\section*{Fermi-liquid tail of the impurity entanglement entropy}

\subsection*{Premises and conventions}

We set $\hbar=k_B=1$, use natural logarithms, and define the susceptibility as $\chi=\langle (S^z)^2\rangle/T$.

\begin{enumerate}
\item A spin-$\tfrac12$ impurity at $x=0$ is coupled antiferromagnetically to one particle--hole symmetric channel of electrons on $0\le x\le R$. At the strong-coupling fixed point the impurity is screened, and the theory splits into independent charge and spin sectors. The spin sector is the $SU(2)_1$ conformal field theory, with central charge $c=1$ and velocity $v$. Both ends carry the same conformal boundary condition, and the ground state is the singlet vacuum.
\item The perturbation kept is the leading irrelevant operator, the square of the spin current at $x=0$. By the Sugawara construction it is proportional to the energy density $\mathcal H$ of the spin sector:
\begin{equation}
\delta H=-a\,\mathcal H(0).
\end{equation}
The coefficient $a$ is a length, and we work to first order in it.
\item The Kondo scale $T_0$ is defined by the low-temperature impurity susceptibility, $\chi_{\rm imp}=1/(4T_0)$, and $\xi=v/T_0$. We take $\xi\ll r$ and $T\ll T_0$, with $r$ and $R-r$ large compared with the short-distance cutoff $\epsilon$.
\item Region $A$ is $0\le x\le r$, impurity included, with reduced density matrix $\rho$ and entropy $S=-\mathrm{Tr}\,\rho\ln\rho$. The impurity entropy $S_{\rm imp}$ is $S$ minus its fixed-point value at the same $r$, $R$ and $T$. Entropies of independent sectors add, so the charge sector cancels in $S_{\rm imp}$.
\end{enumerate}

Two cases are treated: $T=0$ with finite $R$, and $T>0$ with $R=\infty$.

\subsection*{(a) The coefficient $a$}

Let $w=v\tau+ix$, with $\tau$ the imaginary time. In terms of the stress tensor, $\mathcal H=(v/2\pi)(\mathcal T+\bar{\mathcal T})$. The boundary condition $\mathcal T=\bar{\mathcal T}$ gives $\mathcal H(0)=(v/\pi)\mathcal T$. On the strip the Virasoro modes $L_p$ determine the stress tensor and the energies:
\begin{equation}
\mathcal T(w)=\frac{\pi^2}{R^2}\Big[\sum_p L_p\,e^{-\pi pw/R}-\frac{c}{24}\Big],
\qquad
E=\frac{\pi v}{R}\Big(L_0-\frac{c}{24}\Big).
\end{equation}
Modes with $p\ne0$ change the energy and drop out of first-order perturbation theory. Hence $\delta E=-aE/R=a\,\partial_RE$, and the spin spectrum is that of a system of length $R+a$.

A state with $S^z=s$ has $L_0=s^2$ plus an oscillator contribution independent of $s$. The weight of $s$ is therefore $\exp[-\pi vs^2/(RT)]$. For $RT\gg v$ the sum over $s$ becomes a Gaussian integral, so $\langle s^2\rangle=RT/(2\pi v)$ and $\chi=R/(2\pi v)$. Replacing $R$ by $R+a$ and using premise 3,
\begin{equation}
\chi_{\rm imp}=\frac{a}{2\pi v}=\frac{1}{4T_0},
\qquad\text{so}\qquad a=\frac{\pi\xi}{2}.
\label{eq:a}
\end{equation}

\subsection*{(b) Entropy at the fixed point}

Let $Z_n$ be the partition function of $n$ copies joined cyclically along $A$. The replica formula is
\begin{equation}
S=-\partial_n\ln\mathrm{Tr}\,\rho^n\big|_{n=1},
\qquad \mathrm{Tr}\,\rho^n=Z_n/Z_1^n .
\end{equation}
By the Calabrese--Cardy construction, this ratio is the expectation value of a primary twist field at $w_1=ir$, with chiral weight
\begin{equation}
h_n=\frac{c}{24}\Big(n-\frac1n\Big),
\qquad \partial_nh_n\big|_{n=1}=\frac{c}{12}.
\label{eq:h}
\end{equation}
The method of images replaces its antiholomorphic part by a holomorphic field at $w_2=-ir$. Both cases are handled by the map
\begin{equation}
z=e^{2\kappa w},\qquad
\kappa=\frac{\pi}{2R}\quad(T=0),\qquad
\kappa=\frac{i\pi T}{v}\quad(R=\infty).
\end{equation}
The first choice takes the strip to the upper half-plane. The second takes the half-cylinder of circumference $v/T$ to the unit disc. The field and its image lie at $z_{1,2}=e^{\pm2i\kappa r}$, and their correlator is proportional to $|z_1'z_2'|^{h_n}|z_1-z_2|^{-2h_n}$, where $z'=dz/dw$. Thus $\mathrm{Tr}\,\rho^n\propto[\sin(2\kappa r)/(\kappa\epsilon)]^{-2h_n}$, and up to additive constants the fixed-point entropies are
\begin{equation}
S_0=\frac c6\ln\Big[\frac{2R}{\pi\epsilon}\sin\frac{\pi r}{R}\Big]\quad(T=0),
\qquad
S_0=\frac c6\ln\Big[\frac{v}{\pi T\epsilon}\sinh\frac{2\pi rT}{v}\Big]\quad(R=\infty).
\label{eq:S0}
\end{equation}

\subsection*{(c) First-order correction}

The perturbation adds $\int d\tau\,\delta H$ to the action of each copy. With $u=v\tau$ along the boundary,
\begin{equation}
\delta\ln\mathrm{Tr}\,\rho^n=\frac a\pi\int du\;\Delta(u),
\qquad
\Delta=\langle\mathcal T\rangle_n-n\langle\mathcal T\rangle_1 ,
\label{eq:first}
\end{equation}
where $\langle\mathcal T\rangle_n$ is the stress tensor summed over the joined copies. In the $z$ plane the conformal Ward identity gives
\begin{equation}
\langle\mathcal T(z)\rangle_n=\frac{h_n(z_1-z_2)^2}{(z-z_1)^2(z-z_2)^2}.
\end{equation}
Returning to $w$ multiplies this by $(2\kappa z)^2$ and adds a Schwarzian term proportional to $nc$, which cancels against $n\langle\mathcal T\rangle_1$. On the boundary, $(z-z_1)(z-z_2)=2z(\cosh2\kappa u-\cos2\kappa r)$, while $z_1-z_2=2i\sin2\kappa r$. Therefore
\begin{equation}
\Delta(u)=-\frac{4h_n\kappa^2\sin^22\kappa r}{(\cosh2\kappa u-\cos2\kappa r)^2}.
\end{equation}
Insert this in \eqref{eq:first} and differentiate with respect to $n$, using \eqref{eq:h}:
\begin{equation}
S_{\rm imp}=\frac{ca}{3\pi}\int du\,
\frac{\kappa^2\sin^22\kappa r}{(\cosh2\kappa u-\cos2\kappa r)^2}.
\label{eq:master}
\end{equation}

\subsection*{(d) Zero temperature}

Put $y=\pi u/R$ and $\theta=\pi r/R$, so that $0<\theta<\pi$. The substitution $t=e^y$ gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{dy}{\cosh y-\cos\theta}=\frac{2(\pi-\theta)}{\sin\theta}.
\end{equation}
Differentiation with respect to $\theta$ yields
\begin{equation}
\int_{-\infty}^{\infty}\frac{\sin^2\theta\;dy}{(\cosh y-\cos\theta)^2}=2\,[1+(\pi-\theta)\cot\theta].
\end{equation}
In \eqref{eq:master} this integral is multiplied by $ca/(12R)$. With $c=1$ and \eqref{eq:a},
\begin{equation}
\boxed{S_{\rm imp}=\frac{\pi\xi}{12R}\Big[1+\pi\Big(1-\frac rR\Big)\cot\frac{\pi r}{R}\Big]}
\label{eq:zero}
\end{equation}
For $R\to\infty$ at fixed $r$, the cotangent approaches $R/(\pi r)$, which leaves the tail
\begin{equation}
S_{\rm imp}=\frac{\pi\xi}{12\,r}.
\label{eq:tail}
\end{equation}

\subsection*{(e) Finite temperature}

Now $u$ runs over one period $v/T$. Put $y=2\pi Tu/v$ and $\phi=2\pi rT/v$. The residue theorem, followed by differentiation with respect to $\phi$, gives
\begin{equation}
\int_0^{2\pi}\frac{dy}{\cosh\phi-\cos y}=\frac{2\pi}{\sinh\phi},
\qquad
\int_0^{2\pi}\frac{\sinh^2\phi\;dy}{(\cosh\phi-\cos y)^2}=2\pi\coth\phi .
\end{equation}
Since $\kappa^2\sin^22\kappa r=(\pi T/v)^2\sinh^2\phi$, the second integral enters \eqref{eq:master} with the factor $caT/(6v)$. Hence
\begin{equation}
\boxed{S_{\rm imp}=\frac{\pi^2\xi T}{6v}\coth\frac{2\pi rT}{v}}
\label{eq:thermal}
\end{equation}
For $r\ll v/T$ this reduces to \eqref{eq:tail}. For $r\gg v/T$ it tends to $\pi^2T/(6T_0)$, which is $a$ times the thermal entropy per length $\pi T/(3v)$ contained in \eqref{eq:S0}.

Differentiating \eqref{eq:S0} shows that \eqref{eq:zero} and \eqref{eq:thermal} both have the form
\begin{equation}
S_{\rm imp}=a\,(\partial_r+\partial_R)S_0 .
\end{equation}
The irrelevant operator thus adds a length $\pi\xi/2$ to the spin sector at the impurity end, lengthening region $A$ and the whole system together.

Both results follow the tail $\pi\xi/(12r)$ at small $r$ and then leave it in opposite directions: at $T=0$ the entropy drops towards zero as $r$ approaches $R$, while at $T>0$ it levels off at $\pi^2T/(6T_0)$ beyond $r\approx v/(2\pi T)$. The figure shows \eqref{eq:zero} at fixed $R$ and \eqref{eq:thermal} at fixed $T$ against $r/\Lambda$, with $\Lambda=R$ and $\Lambda=v/T$ respectively. With $S_{\rm imp}$ in units of $\pi\xi/(12\Lambda)$ the curves contain no free parameter, and they apply where $\xi\ll r$.

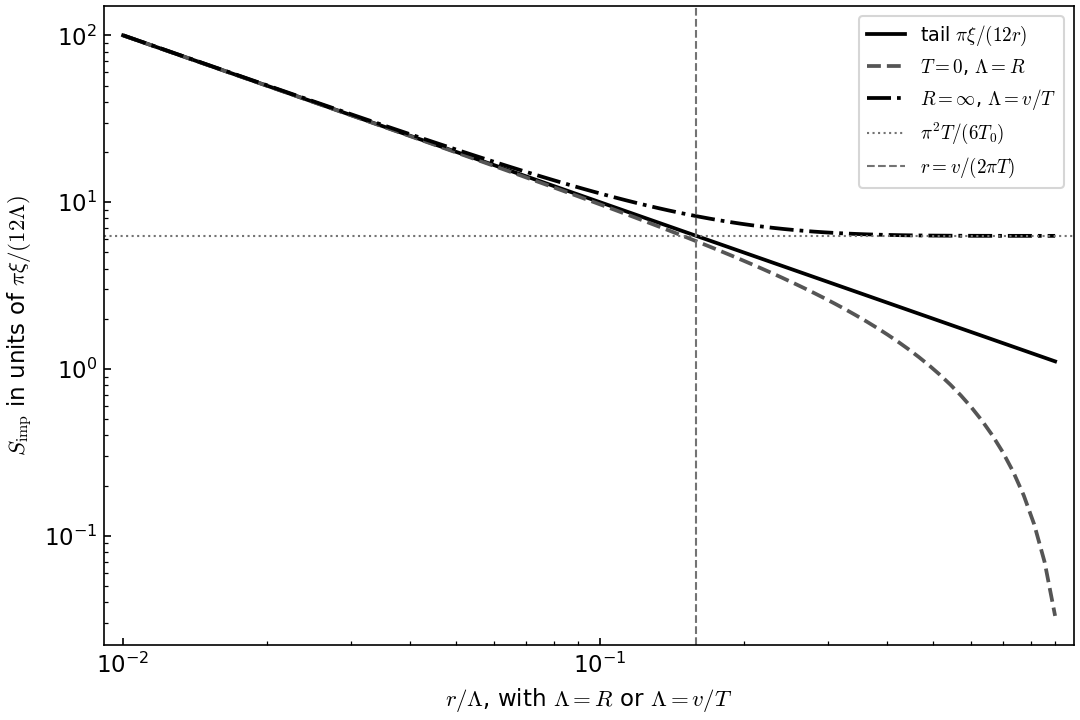

\subsection*{(f) Illustration: the Majumdar--Ghosh chain}

The Majumdar--Ghosh chain is gapped (theorem of Affleck, Kennedy, Lieb and Tasaki), so premise 1 does not hold for it. Attach an impurity at site $0$ to the sites $1,\dots,2M+1$, with unit spacing, $J>0$ and $g>0$:
\begin{equation}
H=gJ\,\mathbf S_0\cdot\big(\mathbf S_1+\tfrac12\mathbf S_2\big)
+J\sum_{i\ge1}\big(\mathbf S_i\cdot\mathbf S_{i+1}+\tfrac12\mathbf S_i\cdot\mathbf S_{i+2}\big).
\end{equation}
Write $[i,j]=(\uparrow_i\downarrow_j-\downarrow_i\uparrow_j)/\sqrt2$. We assume the following trial state, with $M\to\infty$, and the results below belong to it:
\begin{equation}
|\Psi\rangle=\sum_{m\ge0}q^m|m\rangle,\qquad
|m\rangle=[0,2m+1]\prod_{j=1}^{m}[2j,2j-1]\prod_{j=m+1}^{M}[2j,2j+1].
\end{equation}

\paragraph{Energy.} Superposing two singlet coverings produces loops. By the valence-bond loop rules, a loop of $2l$ sites contributes a factor $2^{1-l}$ to the overlap. The matrix element of $\mathbf S_i\cdot\mathbf S_j$ is the overlap times $\tfrac34(-1)^{i-j}$ within a loop, and zero between loops. For $d=|m-m'|\ge1$ there are $M-d$ two-site loops and one long loop. The long loop contains site $0$ and $2d+1$ consecutive chain sites, with $2d$ nearest and $2d-1$ next-nearest pairs. Including the diagonal case, and with $E_*=-\tfrac38J(2M+1)$,
\begin{equation}
\langle m|m'\rangle=2^{-d},\qquad
\langle m|H-E_*|m'\rangle=\tfrac38J\big[\delta_{mm'}-g\,2^{-d}(\delta_{m0}+\delta_{m'0})\big].
\end{equation}
Summing the geometric series gives $\langle0|\Psi\rangle=2/(2-q)$ and
\begin{equation}
N=\langle\Psi|\Psi\rangle=\frac{2+q}{(2-q)(1-q^2)},\qquad
E-E_*=\frac{3J}{8}\,\frac{2-q-4g(1-q^2)}{2+q}.
\end{equation}
The derivative $dE/dq$ has the sign of $q^2+4q+1-1/g$. The minimum is therefore at $q=\sqrt{3+1/g}-2$, which lies between $0$ and $1$ for $\tfrac16<g<1$.

\paragraph{Entropy.} Let $A$ contain the sites $0,\dots,r$ with $r=2k+1$. The reference state is $|0\rangle$, in which the impurity is bound to site $1$. No singlet of $|0\rangle$ crosses this cut, so $S_{\rm imp}$ equals the entropy of $\Psi$.

In each term with $m>k$ two singlets cross the cut. Recoupling them gives a singlet on each side with amplitude $\tfrac12$, and a triplet on each side with amplitude $\sqrt3/2$. Site $r+1$ is a spectator in the overlaps on the complement $\bar A$, so these are the same for both couplings. The triplet part thus has three Schmidt weights $\eta/4$, with $\eta=q^{r+1}$. With the sites of $\bar A$ renumbered from $0$, the singlet part is
\begin{equation}
|\alpha\rangle_A|0\rangle_{\bar A}+\tfrac12q^{k+1}|k\rangle_A|\Psi\rangle_{\bar A},
\qquad |\alpha\rangle=\sum_{m=0}^kq^m|m\rangle .
\end{equation}
Its two weights $p_+\ge p_-$ follow from normalisation and from the Gram determinants of the two pairs of vectors:
\begin{equation}
p_++p_-=1-\frac{3\eta}{4},\qquad
p_+p_-=\frac{\eta}{4N^2}\Big[\langle\alpha|\alpha\rangle-\langle\alpha|k\rangle^2\Big]\Big[N-\frac{4}{(2-q)^2}\Big].
\end{equation}
The entropy is
\begin{equation}
S_{\rm imp}=-\frac{3\eta}{4}\ln\frac{\eta}{4}-p_+\ln p_+-p_-\ln p_- .
\label{eq:MG}
\end{equation}
Each square bracket is at most $N$, so $p_-$ and $1-p_+$ are of order $\eta$. At large $r$ the entropy is therefore of order $re^{-r/\ell}$, with $\ell=-1/\ln q$.

\paragraph{Numbers.} An assumed coupling $g=0.25$ gives $q=0.646$ and $\ell=2.29$ spacings. For the Fermi liquid we assume the same length, $\xi=\ell$, with $T=0$ and $R=\infty$.

\begin{center}
\begin{tabular}{ccc}
\hline
$r$ & Fermi liquid, \eqref{eq:tail}: $S_{\rm imp}$ & Majumdar--Ghosh, \eqref{eq:MG}: $10^{6}\,S_{\rm imp}$\\
\hline
21 & 0.0285 & 672\\
31 & 0.0193 & 11.5\\
41 & 0.0146 & 0.184\\
\hline
\end{tabular}
\end{center}

From $r=21$ to $r=41$ the algebraic Fermi-liquid tail falls by a factor of 1.95, while the exponential tail of the Majumdar--Ghosh trial state falls by a factor of 3653.